A linear-stability model describes ripples on a metal surface during slow plating through a 200 μm diffusion layer. The ripple that neither grows nor decays has wavelength $\lambda_0=2\pi/k_0$. At wavenumber $k$, the growth rate is

$$\sigma\propto \frac{k(1-k^2/k_0^2)}{1+\ell k},$$

where $\ell k$ is the charge-transfer resistance divided by the ripple's diffusion resistance, and $\ell\propto1/j_0$.

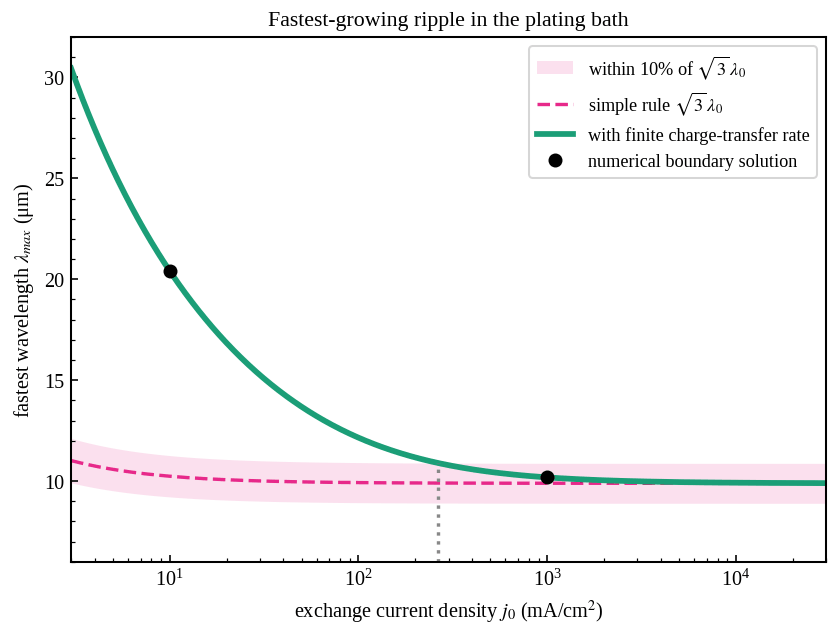

**Exercise.** Over what plotted range of $j_0$ does $\lambda_{max}=\sqrt3\,\lambda_0$ hold to within 10%? Find $\ell k$ for the fastest ripple at the limit of this range and at the left black point.

**Solution.** The teal curve enters the shaded band at about 270 mA/cm² and stays inside to the right edge. For this bath, the simple rule is therefore good to 10% from there up to $3\times10^4$ mA/cm².

Setting $d\sigma/dk=0$ at fixed $\ell$ gives

$$\left(\frac{\lambda_{max}}{\lambda_0}\right)^2=3+2\ell k.$$

If $s$ is the height of the teal curve divided by that of the dashed curve, then $3s^2=3+2\ell k$, so

$$\ell k=\tfrac32(s^2-1).$$

At the band's upper edge $s=1.1$, hence $\ell k=0.315$. The rule tolerates a charge-transfer resistance nearly one third of the diffusion resistance. At the left black point $s\approx2$, so $\ell k\approx4.5$: charge transfer now dominates.